\section*{Does the log-slope stay fixed when the blur grows?}

\textbf{Student:} Roughness squared times dose times blur cubed is constant. So I cut the dose from 60 to 30~mJ/cm$^2$, enlarge the blur $R$ by $2^{1/3}$, and keep my roughness. What is there to doubt?

\textbf{Lecturer:} The constant. Let $D$ be the mean incident dose, $E$ the photon energy and $\alpha$ the absorption coefficient, with absorbed energy density $\alpha D$ uniform in depth. A cube of side $R$ centred on the nominal edge, where the local dose is $D$, absorbs on average
\begin{equation}
N=\frac{\alpha D R^3}{E}
\end{equation}
photons. Independent absorptions give Poisson noise of variance $N$. To first order, a count error $\delta N$ moves the edge by $-\delta N/(dN/dx)$. With $S=|d\ln N/dx|$ at the edge, and $L$ the standard deviation of edge position,
\begin{equation}
L^2=\frac{1}{S^2N}
\quad\Rightarrow\quad
L^2DR^3=\frac{E}{\alpha S^2}.
\end{equation}
Your rule needs $S$ to be independent of $R$.

\textbf{Student:} It is. The optics set the image, and I have not touched the optics.

\textbf{Lecturer:} The optics set the slope before averaging. The cube that averages the noise also averages the image. Take a grating of pitch $p$ and modulation $m$, with dose $D[1+m\sin(2\pi x/p)]$ and its edge at $x=0$. Averaging over a width $R<p$ gives
\begin{equation}
\frac1R\int_{x-R/2}^{x+R/2}\sin\frac{2\pi y}{p}\,dy
=\frac{\sin u}{u}\,\sin\frac{2\pi x}{p},
\qquad u=\frac{\pi R}{p}.
\end{equation}
The mean dose at the edge is unchanged, but the log-slope falls from $S_0=2\pi m/p$ to $S_0\sin u/u$. Hence
\begin{equation}
L^2DR^3=\frac{E}{\alpha S_0^2}\left(\frac{u}{\sin u}\right)^2
=\frac{E}{\alpha S_0^2}\left[1+\frac{\pi^2R^2}{3p^2}+O(u^4)\right].
\end{equation}
The second term in the bracket is the first correction.

\textbf{Student:} But if I halve the dose and leave the blur alone, $L$ grows by $\sqrt2$ with or without your bracket.

\textbf{Lecturer:} Agreed: at fixed $R$ and $p$ the bracket cancels. Your plan changes $R$, so it does not. Write $u_0$ and $u_1=2^{1/3}u_0$ for the values before and after. Since $DR^3$ is unchanged,
\begin{equation}
\frac{L_1}{L_0}=\frac{u_1\sin u_0}{u_0\sin u_1}
\approx 1+\frac{u_1^2-u_0^2}{6}.
\end{equation}

\textbf{Student:} Then give me a size, not a series.

\textbf{Lecturer:} Assume a pitch of 32~nm and an initial blur of 5~nm. Your rule enlarges the blur to 6.30~nm. The first correction then raises $L$ by 2.36\%; the full ratio gives 2.44\%. Photon energy, absorption and modulation cancel.

Your rule, which keeps $L_1/L_0=1$, is compared here with the full ratio and its first correction as the initial blur varies, for a pitch of 32 nm and a dose cut from 60 to 30 mJ/cm$^2$. The roughness penalty grows with the initial blur, and the first correction falls increasingly short of it.

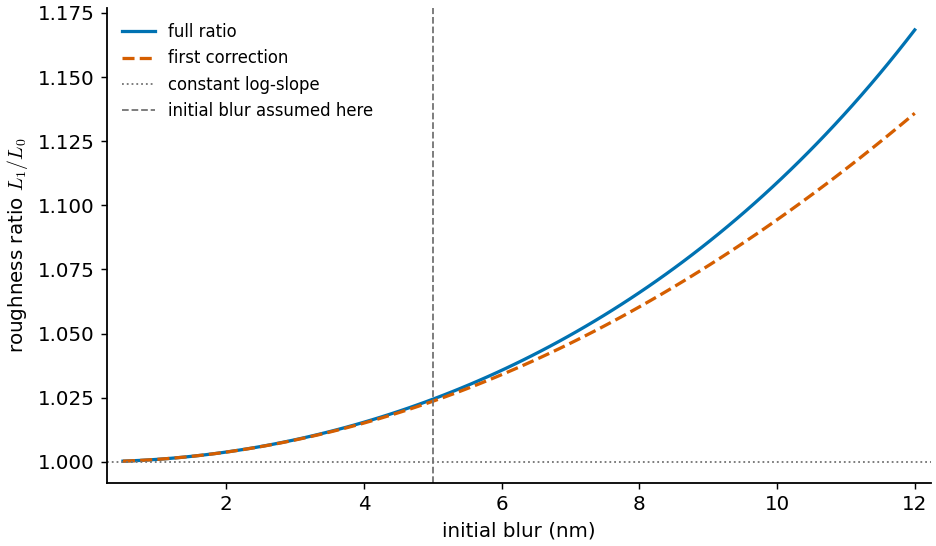

\textbf{Student:} So I add a little more blur and recover the old roughness?

\textbf{Lecturer:} In this model, yes. Constant $L$ at half the dose requires
\begin{equation}
u\sin^2u=2\,u_0\sin^2u_0 .
\end{equation}
For $0<u<\pi/2$ the left side increases with $u$, and the root there gives $R=6.41$~nm. The extra blur beyond your rule pays for the slope that blurring removes.